# Inferring the initial difference, transconductance and end of saturation of a DRAM sense pair

**Question**

I have a model of a cross-coupled NMOS sense pair with a high threshold, $V_T$ = 0.6 V. The driver of the common source keeps the transistor whose drain is on the high bitline exactly at threshold, so that the high bitline isn't discharged. Time zero is the moment at which this drive begins. These are readings of the bitline difference $v$, made for this exercise and rounded to whole millivolts:

| $t$ (ns) | $v$ (mV) |
|---|---|
| 0.5 | 107 |
| 1.0 | 140 |
| 1.5 | 213 |
| 2.0 | 422 |

Each reading has an independent error of zero mean and standard deviation $\sigma$ = 2 mV, rounding included. The times and $V_T$ are taken as exact. The capacitance of each bitline, from a separate made-up measurement, is $C$ = 40 ± 1 fF.

What were the difference $v_0$ at time zero and the transconductance parameter $\beta$? When does the conducting transistor leave saturation, and how far can I trust the three results?

**Answer**

Plot $1/v$ against $t$. The model makes it a straight line: its intercept gives $v_0$, its slope gives $\beta/C$, and its crossing with $1/V_T$ gives the end of saturation.

### Why the line is straight

I use these premises:

- The two transistors are matched. Their saturation current is $(\beta/2)(V_{GS}-V_T)^2$, and they carry no current at or below threshold.
- $V_T$ and $\beta$ are constant.
- Each bitline has a constant capacitance $C$ to ground, no coupling to the other bitline and no current besides that of its NMOS transistor.
- The driver can reach every source voltage required.

Let the bitlines be at $V_H$ and $V_L$, with $v=V_H-V_L>0$, and write the source voltage as

$$V_S=V_L-V_T+s .$$

The transistor on the high bitline has its gate at $V_L$, so its overdrive is $V_L-V_S-V_T=-s$. It stays off if and only if $s\ge 0$.

The transistor on the low bitline has its gate at $V_H$. Its overdrive is $v-s$ and its drain-source voltage is $V_T-s$. When it conducts, saturation requires $V_T-s\ge v-s$, which is $v\le V_T$ whatever the value of $s$. In that range its current is $(\beta/2)(v-s)^2$ for $s<v$ and zero for $s\ge v$. Since $V_H$ is constant and this current discharges the low bitline,

$$\frac{dv}{dt}\le\frac{\beta}{2C}v^2,\qquad\text{with equality for } s=0 .$$

Dividing by $v^2$ and integrating gives

$$\frac1v\ \ge\ \frac1{v_0}-\frac{\beta t}{2C}.$$

Your drive has $s=0$ throughout and attains the bound. It is therefore the fastest drive that leaves the high bitline undischarged, and it gives

$$v(t)=\frac{v_0}{1-\beta v_0t/(2C)},\qquad t_s=\frac{2C}{\beta}\left(\frac1{v_0}-\frac1{V_T}\right),$$

where $t_s$ is the time at which $v=V_T$. All your readings lie below $V_T$, so the saturation formula applies to each of them.

### Fitting the line

Put $u=1/v$, $a=1/v_0$ and $k=\beta/(2C)$. Then $u=a-kt$.

A small error $\delta v$ becomes $\delta u=-\delta v/v^2$, so the points don't deserve equal weight:

| $t$ (ns) | $u$ (1/V) | standard error of $u$ (1/V) |
|---|---|---|
| 0.5 | 9.35 | 0.17 |
| 1.0 | 7.14 | 0.10 |
| 1.5 | 4.69 | 0.044 |
| 2.0 | 2.37 | 0.011 |

With weights $w_i=v_i^4/\sigma^2$, minimise

$$Q=\sum_i w_i(u_i-a+kt_i)^2 .$$

Define

$$W=\sum_i w_i,\quad \bar t=\frac1W\sum_i w_it_i,\quad \bar u=\frac1W\sum_i w_iu_i,\quad \Delta=\sum_i w_i(t_i-\bar t)^2 .$$

Setting $\partial Q/\partial a=0$ gives $a=\bar u+k\bar t$. Inserting this and setting the derivative with respect to $k$ to zero gives

$$k=-\frac1\Delta\sum_i w_i(t_i-\bar t)\,u_i ,$$

where $\sum_i w_i(t_i-\bar t)=0$ has removed the term in $\bar u$.

For your readings, $\bar t$ = 1.953 ns and $\bar u$ = 2.589 V⁻¹. The last reading carries 92 % of the total weight. The fit gives

- $k$ = 4.69 V⁻¹ ns⁻¹,
- $a$ = 11.75 V⁻¹.

Hence $v_0=1/a$ = 85.1 mV and $\beta=2Ck$ = 0.375 mA/V². The line reaches $1/V_T$ at

$$t_s=\bar t+\frac{\bar u-1/V_T}{k},$$

which is 2.150 ns.

Do the readings follow the straight line of the model, and where does that line reach the end of saturation? The plot shows $1/v$ for the four readings with the weighted fit, and the level $1/V_T$ for $V_T$ = 0.6 V. The points lie close to the line, which starts at $1/v_0$ on the left and crosses $1/V_T$ at $t_s$, shortly after the last reading; beyond that crossing the saturation formula no longer applies.

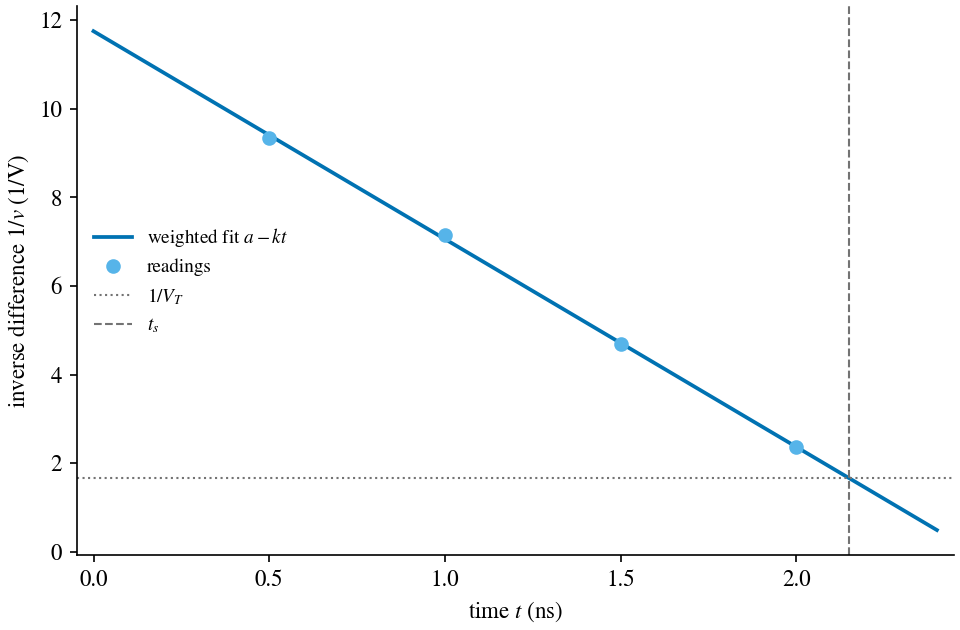

### Carrying the errors through

To first order, $u_i$ has variance $1/w_i$. The weights contain the readings too, but error-free data give the same $a$ and $k$ with any positive weights. An error in a weight therefore acts through the residuals, which are themselves of first order, and its effect is of second order. So treat the weights as fixed:

$$\operatorname{var}\bar u=\frac1W,\qquad \operatorname{var}k=\frac1\Delta,\qquad \operatorname{cov}(\bar u,k)=-\frac{1}{W\Delta}\sum_i w_i(t_i-\bar t)=0 .$$

Because $\bar u$ and $k$ are uncorrelated, their contributions add in squares.

**Initial difference.** From $a=\bar u+k\bar t$ and $\delta v_0=-v_0^2\,\delta a$,

$$\sigma_{v_0}=v_0^2\sqrt{\frac1W+\frac{\bar t^{\,2}}{\Delta}} .$$

**Transconductance.** The capacitance was measured separately, so its error is independent of that of $k$:

$$\left(\frac{\sigma_\beta}{\beta}\right)^2=\left(\frac{\sigma_C}{C}\right)^2+\frac{1}{k^2\Delta} .$$

The two relative errors are 2.5 % from $C$ and 1.3 % from $k$. A better value of $C$ would thus help $\beta$ more than the same fractional improvement in $k$.

**End of saturation.** The derivatives are $\partial t_s/\partial\bar u=1/k$ and $\partial t_s/\partial k=-(t_s-\bar t)/k$, so

$$\sigma_{t_s}=\frac1k\sqrt{\frac1W+\frac{(t_s-\bar t)^2}{\Delta}} .$$

The capacitance doesn't appear here: the readings determine $\beta/C$ directly, and $\beta$ and $C$ enter $t_s$ only through that ratio.

The results, with one standard error, are:

| quantity | value | standard error |
|---|---|---|
| $v_0$ (mV) | 85.1 | 0.8 |
| $\beta$ (mA/V²) | 0.375 | 0.011 |
| $t_s$ (ns) | 2.1498 | 0.0034 |

### Don't combine the errors of $a$ and $k$ as if independent

It is tempting to take the standard errors of $a$ and $k$ and insert them into $t_s=(a-1/V_T)/k$ as independent errors. That would give 37 ps instead of 3.4 ps, too large by a factor of 11.

The reason is that $a=\bar u+k\bar t$ contains $k$, so

$$\operatorname{cov}(a,k)=\frac{\bar t}{\Delta}>0 .$$

A steeper fitted line also starts higher, and the two changes largely cancel near $\bar t$. The crossing at $t_s$ is only 0.20 ns from $\bar t$, whereas the intercept is 1.95 ns away.

### Checking the scatter

Two fitted parameters leave two of the four independent directions in the weighted data, so the mean of the minimum $Q$ is 2 to first order. Your readings give 0.98, below that mean. Their scatter about the line therefore gives no reason to enlarge $\sigma$.